**Premises of the demagnetisation.** N ≫ 1 spins ½ with γ > 0 fill a cube of a rigid simple cubic lattice of spacing d, with B₀ along a cube axis z. In the frame rotating at ω with the transverse field B₁,

H = −γħ(ΔI_z + B₁I_x) + H_d,
H_d = Σ_{i<j} b_ij(3I_iz I_jz − I_i·I_j).

Here I is the total spin, Δ = B₀ − ω/γ and B_eff = √(Δ² + B₁²). The secular dipolar couplings are b_ij = b(1 − 3cos²θ_ij)(d/r_ij)³/2, with b = μ₀γ²ħ²/(4πd³), b_ii = 0 and θ_ij measured from z.

The sweep is isentropic, with one inverse spin temperature β = 1/(k_BT_s) and no spin-lattice relaxation. It starts from lattice equilibrium, β_L = 1/(k_BT_L), in the limit where B₀ and |Δ| dominate B₁ and the dipolar fields. Initially, therefore, β = β_LB₀/Δ. Upper signs below mean a start at Δ > 0, lower signs a start at Δ < 0.

**Where high temperature is assumed.** Define Nκ_n = Tr Hⁿ/Tr 1 for n = 2, 3. Since Tr H = 0, the partition function Z and the entropy per spin s, in units of k_B, expand as

(ln Z)/N = ln 2 + β²κ₂/2 − β³κ₃/6 + …,
s = (ln Z − β ∂ln Z/∂β)/N = ln 2 − β²κ₂/2 + β³κ₃/3 + ….

The initial free spins, with x = γħB₀/(2k_BT_L), have

s = ln(2 cosh x) − x tanh x = ln 2 − x²/2 + O(x⁴).

The high-temperature assumption discards everything beyond β². The second moment is κ₂ = (γħB/2)², where B² = B_eff² + B_L′² and the local field obeys (γħB_L′)² = (3/4)Σ_j b_ij². Equating the entropies gives

β₀ = ±x/√κ₂, that is, T_s = ±T_L B/B₀.

The expansion parameter |β₀|√κ₂ thus stays equal to x as the spins cool.

**The discarded moment.** In Tr H³/Tr 1, terms odd in the field vanish, because a π rotation about y reverses the field and preserves H_d. The term quadratic in the field, (3/8)(γħ)²(2Δ² − B₁²)Σ_{i<j} b_ij, vanishes because cubic symmetry averages cos²θ_ij to 1/3.

In H_d³, a product containing some spin once is traceless, which leaves pairs and triangles. A pair, with levels b_ij/2, b_ij/2, −b_ij and 0, contributes −3b_ij³/16. A triangle contributes (2³ − 1 − 1)b_ij b_jl b_li/4³ for each of six orderings. Per spin,

κ₃ = (3/32)(Σ_{j,l} b_ij b_jl b_li − Σ_j b_ij³).

**The first correction.** Insert β = β₀(1 + δ) into β²κ₂/2 − β³κ₃/3 = x²/2. To first order in x,

δ = β₀κ₃/(3κ₂) = ±(xη/3)(B_L′/B)³, with η = κ₃/(γħB_L′/2)³.

As κ₃ is field independent, the magnetic moment along the effective field is

M = β⁻¹ ∂ln Z/∂B_eff = ±M₀(B_eff/B)(1 + δ), with M₀ = Nγħx/2.

The correction is largest at Δ = 0, B₁ → 0, where the order is dipolar:

β_d = ±β_L(B₀/B_L′)[1 ± xη/3 + O(x²)].

**Its size for ¹⁹F in CaF₂.** Model the fluorine sublattice with d = a/2, where a = 5.466 Å (compiled value, Råsander 2015), and an assumed γ/2π = 40 MHz/T. Summing j and l over a cube of half-width 3d around spin i gives

Σ_j b_ij² = 3.33 b², Σ_j b_ij³ = −1.49 b³, Σ_{j,l} b_ij b_jl b_li = 3.0 b³.

Hence B_L′ = 0.205 mT and η = 0.85; half-width 2d gives η = 0.86.

At B₀ = 2.7 T and T_L = 4.2 K, x = 6.17 × 10⁻⁴. The model's lowest-order final temperature is ±0.32 mK, and δ = ±1.7 × 10⁻⁴. Since η > 0, the positive final temperature lies closer to zero by this fraction, and the negative one farther from zero by the same fraction.

The correction peaks at Δ = 0 and falls off as |Δ|⁻³ once the offset far exceeds the local and transverse fields. The curves show |δ| = (xη/3)(B_L′/B)³ against Δ/B_L′ for three fixed values of B₁, in units of xη/3, which is 1.7 × 10⁻⁴ in this model of CaF₂. A transverse field B₁ = B_L′ lowers the peak to 0.35 of its height for B₁ → 0.

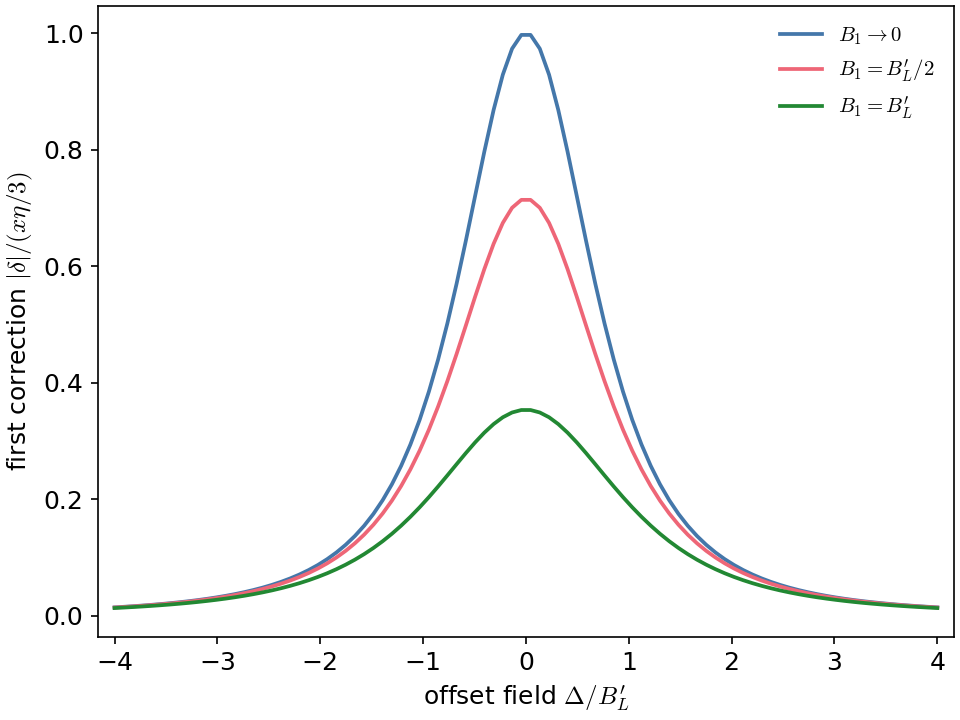

